\section*{Spin incompleteness of single spin-flip configurations}

\subsection*{Premises and definitions}

Spin is measured in units of $\hbar$. The electrons occupy a finite set of orthonormal spatial orbitals, the same for spin $\alpha$ and spin $\beta$ (restricted orbitals). With the fermion operators $a^\dagger_{p\sigma}$ and $a_{p\sigma}$ of orbital $p$ and spin $\sigma$, define
\begin{equation}
s_p^+=a^\dagger_{p\alpha}a_{p\beta},\qquad
s_p^-=a^\dagger_{p\beta}a_{p\alpha},\qquad
s_p^z=\tfrac12\left(a^\dagger_{p\alpha}a_{p\alpha}-a^\dagger_{p\beta}a_{p\beta}\right).
\end{equation}
Their sums over $p$ are $\hat S_+$, $\hat S_-$ and $\hat S_z$, and the squared total spin, with eigenvalues $S(S+1)$, is
\begin{equation}\label{eq:S2}
\hat S^2=\hat S_-\hat S_+ +\hat S_z^2+\hat S_z .
\end{equation}
A determinant is a product of creation operators acting on the vacuum. Its phase is fixed by ordering them by orbital index, with $\alpha$ before $\beta$ within an orbital.

A \emph{configuration} is a list of spatial occupation numbers 0, 1 or 2, and an \emph{open shell} is a singly occupied orbital. A determinant with $k_\alpha$ open shells of spin $\alpha$ and $k_\beta$ of spin $\beta$ has $k=k_\alpha+k_\beta$ open shells and the $\hat S_z$ eigenvalue $M=(k_\alpha-k_\beta)/2$. The determinants that share a configuration and a value of $M$ form a \emph{family}. A member is fixed by choosing which open shells carry spin $\alpha$, so the family has
\begin{equation}\label{eq:f}
f(k,M)=\binom{k}{k/2+M}
\end{equation}
members, with $f=0$ for $|M|>k/2$. A set of determinants is \emph{spin complete} if $\hat S^2$ maps its span into itself.

The reference $\Phi$ is the triplet determinant with $M=1$. It has $n_c$ closed orbitals $i$ (class C), two open orbitals $x,y$ of spin $\alpha$ (class O) and $n_v$ virtual orbitals $a$ (class V). The \emph{single spin flip} $p\to q$ is $a^\dagger_{q\beta}a_{p\alpha}\Phi$, with $p$ in C or O and $q$ in O or V; it has $M=0$. To the amplitudes $X_{qp}$ of a spin-flip response vector in the Tamm--Dancoff approximation we assign the state
\begin{equation}\label{eq:Psi}
\Psi=\sum_{p,q}X_{qp}\,a^\dagger_{q\beta}a_{p\alpha}\Phi,\qquad \sum_{p,q}|X_{qp}|^2=1 .
\end{equation}
When $\Phi$ is a Kohn--Sham determinant, the spin of the response vector is defined here as the spin of this auxiliary state.

\subsection*{Statement}

\textbf{(i)} A restricted-orbital determinant with $k$ open shells and projection $M$ has
\begin{equation}\label{eq:mean}
\langle\hat S^2\rangle=M^2+\frac k2,\qquad
\langle\hat S^4\rangle-\langle\hat S^2\rangle^2=\frac{k^2}{4}-M^2 .
\end{equation}
The weight of total spin $S$ in it is
\begin{equation}\label{eq:w}
w_S=\frac{f(k,S)-f(k,S+1)}{f(k,M)},\qquad S=|M|,\,|M|+1,\dots,k/2 .
\end{equation}

\textbf{(ii)} A set of determinants is spin complete if and only if it is a union of whole families.

\textbf{(iii)} The single spin flips of $\Phi$ fall into the following classes. The column ``present'' tells how many members of each family are single spin flips.
\begin{center}
\begin{tabular}{lccccc}
\hline
class & number & $k$ & present & $\langle\hat S^2\rangle$ & $(w_0,w_1,w_2)$\\
\hline
O$\to$O, $p\ne q$ & 2 & 0 & 1 of 1 & 0 & $(1,0,0)$\\
O$\to$O, $p=q$ & 2 & 2 & 2 of 2 & 1 & $(1/2,1/2,0)$\\
C$\to$O & $2n_c$ & 2 & 1 of 2 & 1 & $(1/2,1/2,0)$\\
O$\to$V & $2n_v$ & 2 & 1 of 2 & 1 & $(1/2,1/2,0)$\\
C$\to$V & $n_cn_v$ & 4 & 1 of 6 & 2 & $(1/3,1/2,1/6)$\\
\hline
\end{tabular}
\end{center}
The O$\to$O block is spin complete and spans three singlets and one triplet component. The other three blocks are spin incomplete.

\textbf{(iv)} Let $W_{\mathrm S}$ and $W_{\mathrm T}$ be the weights in $\Psi$ of the O$\to$O singlets and of the O$\to$O triplet, $W_2$ the joint weight of the C$\to$O and O$\to$V flips, and $W_4$ that of the C$\to$V flips. Then
\begin{equation}\label{eq:total}
\langle\Psi|\hat S^2|\Psi\rangle=2W_{\mathrm T}+W_2+2W_4 ,
\end{equation}
and $\Psi$ is not an eigenstate of $\hat S^2$ if $W_2+W_4>0$.

\subsection*{Proof}

\paragraph{Step 1: action of $\hat S^2$ on a determinant.}
Each $s_p^\pm$ is a product of two fermion operators of orbital $p$, so it commutes with the creation operators of all other orbitals. It gives zero if $p$ is empty and, by the exclusion principle, if $p$ is doubly occupied. On an open shell, $s_p^+$ turns $\beta$ into $\alpha$ and annihilates $\alpha$, while $s_p^-$ does the reverse. The new creation operator takes the place of the old one, so no sign arises. The open shells therefore behave as $k$ spins $1/2$, and $\hat S^2$ conserves the configuration as well as $M$.

Split the first term of Eq.~\eqref{eq:S2} as
\begin{equation}
\hat S_-\hat S_+=\sum_p s_p^-s_p^+ +\sum_{p\ne q}s_p^-s_q^+ .
\end{equation}
On a determinant $D$, the first sum counts the open shells of spin $\beta$ and gives $k_\beta D$. A term of the second sum is nonzero when $p$ is an open shell of spin $\alpha$ and $q$ one of spin $\beta$, and it then exchanges the two spins. Since $k_\beta=k/2-M$, the coefficient of $D$ in $\hat S^2D$ is $k_\beta+M^2+M=M^2+k/2$. Hence
\begin{equation}\label{eq:action}
\hat S^2D=\left(M^2+\frac k2\right)D+\sum_{D'\sim D}D' ,
\end{equation}
where $D'$ runs over the $k_\alpha k_\beta$ distinct members of the family that differ from $D$ by one exchange of an $\alpha$ with a $\beta$ spin.

\paragraph{Step 2: mean and variance.}
Distinct determinants are orthonormal. The scalar product of Eq.~\eqref{eq:action} with $D$ therefore gives the mean in Eq.~\eqref{eq:mean}. The variance is the squared norm of $(\hat S^2-\langle\hat S^2\rangle)D$, which is the number of terms in the sum:
\begin{equation}
k_\alpha k_\beta=\left(\frac k2+M\right)\left(\frac k2-M\right)=\frac{k^2}{4}-M^2 .
\end{equation}
A determinant is thus a spin eigenstate if and only if $|M|=k/2$. The reference, with $k=2$ and $M=1$, meets this condition and has the eigenvalue 2.

\paragraph{Step 3: spin weights.}
Let the configuration contain $d(k,S)$ multiplets of spin $S$. Each multiplet with $S\ge|M|$ contributes one state to the span of the family, so
\begin{equation}
f(k,M)=\sum_{S\ge|M|}d(k,S),\qquad d(k,S)=f(k,S)-f(k,S+1),
\end{equation}
where the second relation follows by subtracting the first at $M=S+1$ from the first at $M=S$. The projector $P_S$ on spin $S$ has the trace $d(k,S)$ over the family.

A permutation of the spins among the open shells is a unitary map that commutes with the total spin operators, because these are symmetric sums over the open shells. It therefore commutes with $P_S$. Any member of a family is carried into any other by such a permutation, so all $f(k,M)$ diagonal elements of $P_S$ are equal. Each is the trace divided by $f(k,M)$, which is Eq.~\eqref{eq:w}. This completes (i).

\paragraph{Step 4: criterion for completeness.}
By Eq.~\eqref{eq:action} the span of a family is invariant under $\hat S^2$, and so is the span of a union of families. Conversely, let a spin-complete set contain $D$. Determinants are linearly independent and every $D'$ in Eq.~\eqref{eq:action} has the coefficient 1, so the set contains every $D'\sim D$. Any two members of a family are joined by a chain of exchanges. Repeating the argument along the chain shows that the set contains the whole family, which proves (ii).

\paragraph{Step 5: classification of the flips.}
A flip with $p\ne q$ lowers the occupation of $p$ by one and raises that of $q$ by one. Its configuration thus identifies $p$ and $q$, and no other single flip belongs to its family. A flip with $p=q$ requires an open orbital and keeps the configuration of the reference.

The flips $x\to y$ and $y\to x$ leave one of the two orbitals doubly occupied and the other empty. They have $k=0$ and are singlets. The flips $x\to x$ and $y\to y$ give the spin patterns $\beta\alpha$ and $\alpha\beta$ on $(x,y)$, which make up a whole family with $f(2,0)=2$. In such a family Eq.~\eqref{eq:action} gives
\begin{equation}\label{eq:pair}
\hat S^2=\begin{pmatrix}1&1\\1&1\end{pmatrix}.
\end{equation}
The sum of the two determinants has the eigenvalue 2 and equals $\hat S_-\Phi$; their difference has the eigenvalue 0. The O$\to$O block is therefore spin complete, with three singlets and one triplet component.

The flip $i\to x$ fills $x$ and leaves open shells $i$ with spin $\beta$ and $y$ with spin $\alpha$. The flip $x\to a$ empties $x$ and leaves $y$ with spin $\alpha$ and $a$ with spin $\beta$. The same holds with $x$ and $y$ interchanged. Each of these flips has $k=2$ and is one of $f(2,0)=2$ determinants, with $\langle\hat S^2\rangle=1$. Since $d(2,0)=d(2,1)=1$, the singlet and triplet weights are both $1/2$.

The flip $i\to a$ gives the pattern $\beta\alpha\alpha\beta$ on $(i,x,y,a)$. It has $k=4$ and is one of $f(4,0)=6$ determinants, with $\langle\hat S^2\rangle=2$. The multiplet numbers are $d(4,0)=6-4=2$, $d(4,1)=4-1=3$ and $d(4,2)=1$, so the weights are $1/3$, $1/2$ and $1/6$. Counting the choices of $p$ and $q$ gives the numbers in the table, and (ii) shows that the last three blocks are incomplete. This proves (iii).

The number of single flips and the size of the smallest spin-complete set of determinants that contains them are therefore
\begin{equation}\label{eq:count}
N_{\mathrm{SF}}=(n_c+2)(n_v+2),\qquad
N_{\mathrm{full}}=4+4n_c+4n_v+6n_cn_v .
\end{equation}
Replacing one spin orbital of $\Phi$ so as to reach $M=0$ means removing an $\alpha$ and adding a $\beta$ electron, which is a single flip. Each of the $2n_c+2n_v+5n_cn_v$ missing determinants thus differs from $\Phi$ in at least two spin orbitals.

\paragraph{Step 6: superpositions.}
The projector $P_S$ conserves the configuration, so it has no matrix elements between different families. Each flip outside the O$\to$O block is the sole member of its family in Eq.~\eqref{eq:Psi}, and its contribution to $\langle\Psi|P_S|\Psi\rangle$ is $|X_{qp}|^2w_S$, without cross terms. Adding the O$\to$O contributions gives
\begin{equation}\label{eq:weights}
\begin{aligned}
w_0(\Psi)&=W_{\mathrm S}+\tfrac12W_2+\tfrac13W_4,\\
w_1(\Psi)&=W_{\mathrm T}+\tfrac12W_2+\tfrac12W_4,\\
w_2(\Psi)&=\tfrac16W_4 .
\end{aligned}
\end{equation}
The mean of $\hat S^2$ is $2w_1+6w_2$, which is Eq.~\eqref{eq:total}. If $W_2+W_4>0$, both $w_0$ and $w_1$ are positive, so $\Psi$ is not a spin eigenstate. This proves (iv).

The amplitudes were arbitrary, so (iv) holds for any response kernel under the premises of restricted orbitals and a state of the form \eqref{eq:Psi}. Equations~\eqref{eq:total} and \eqref{eq:weights} also show that $\langle\hat S^2\rangle=2$ does not identify a triplet: a state with $W_4=1$ has this mean and a triplet weight of $1/2$.

\subsection*{Illustration: a model of silylene}

Take SiH$_2$ with its 16 electrons in a basis of 11 orbitals, built from the 1s, 2s, 2p, 3s and 3p functions of silicon and one 1s function on each hydrogen. A triplet reference has $n_c=7$ and $n_v=2$. There are 4 O$\to$O, 14 C$\to$O, 4 O$\to$V and 14 C$\to$V flips. By Eq.~\eqref{eq:count}, these 36 determinants belong to a spin-complete set of 124, of which 88 are missing.

To follow the effect of one missing determinant, keep three: the closed-shell flip $y\to x$, called $A$; the flip $y\to a$, called $D$, with spins $\alpha\beta$ on $(x,a)$; and its partner $\bar D$, with spins $\beta\alpha$. Let the model Hamiltonian $H$ be real and symmetric and commute with $\hat S^2$. By Eq.~\eqref{eq:pair}, $(D+\bar D)/\sqrt2$ is the sole triplet in this space, so it is an eigenvector of $H$. This forces $H_{A\bar D}=-H_{AD}$ and $H_{\bar D\bar D}=H_{DD}$. With the energy of $A$ as zero, in the order $(A,D,\bar D)$,
\begin{equation}
H=\begin{pmatrix}0&t&-t\\ t&\Delta&-K\\ -t&-K&\Delta\end{pmatrix}.
\end{equation}
We assume $\Delta=5$~eV, $K=0.5$~eV and $t=0.5$~eV; the energies and weights below are those of this model.

In the complete space the triplet has the energy $\Delta-K=4.500$~eV. The singlet $(D-\bar D)/\sqrt2$ has the diagonal element $\Delta+K$ and couples to $A$ by $\sqrt2\,t$, so the singlet energies are
\begin{equation}
E_\pm=\frac{\Delta+K}{2}\pm\sqrt{\frac{(\Delta+K)^2}{4}+2t^2},
\end{equation}
namely $E_-=-0.089$~eV and $E_+=5.589$~eV.

The single spin-flip space lacks $\bar D$. Deleting its row and column leaves the eigenvalues
\begin{equation}
\varepsilon_\pm=\frac{\Delta}{2}\pm\sqrt{\frac{\Delta^2}{4}+t^2},
\end{equation}
namely $\varepsilon_-=-0.050$~eV and $\varepsilon_+=5.050$~eV. In the lower state the ratio of the amplitudes of $D$ and $A$ is $\varepsilon_-/t$. With $W_{\mathrm T}=W_4=0$, Eq.~\eqref{eq:total} gives
\begin{equation}
\langle\hat S^2\rangle_-=W_2=\frac{\varepsilon_-^2}{\varepsilon_-^2+t^2}
=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+4t^2}}\right)=0.0097 .
\end{equation}
By orthogonality the upper state has the complementary weight on $D$, so $\langle\hat S^2\rangle_+=0.9903$, and its triplet weight is 0.495 by Eq.~\eqref{eq:weights}. Omitting $\bar D$ thus raises the lowest level of the model by 0.040~eV, and it replaces the triplet and the upper singlet, which are 1.09~eV apart, by one state of mixed spin that lies between them.

How does the effect of omitting $\bar D$ depend on the energy $\Delta$ of the open-shell determinants? The plot shows the three levels of the complete space and the two of the single spin-flip space against $\Delta$, at fixed $K=0.5$~eV and $t=0.5$~eV. The level $\varepsilon_-$ stays close to the lower singlet throughout, whereas $\varepsilon_+$ remains between the triplet and the upper singlet and approaches neither as $\Delta$ grows.

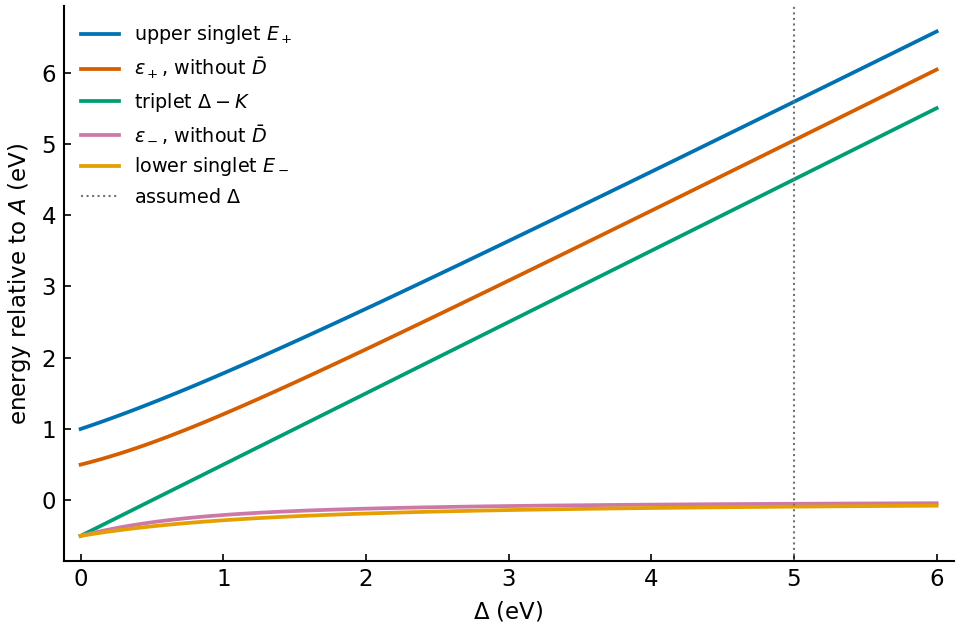

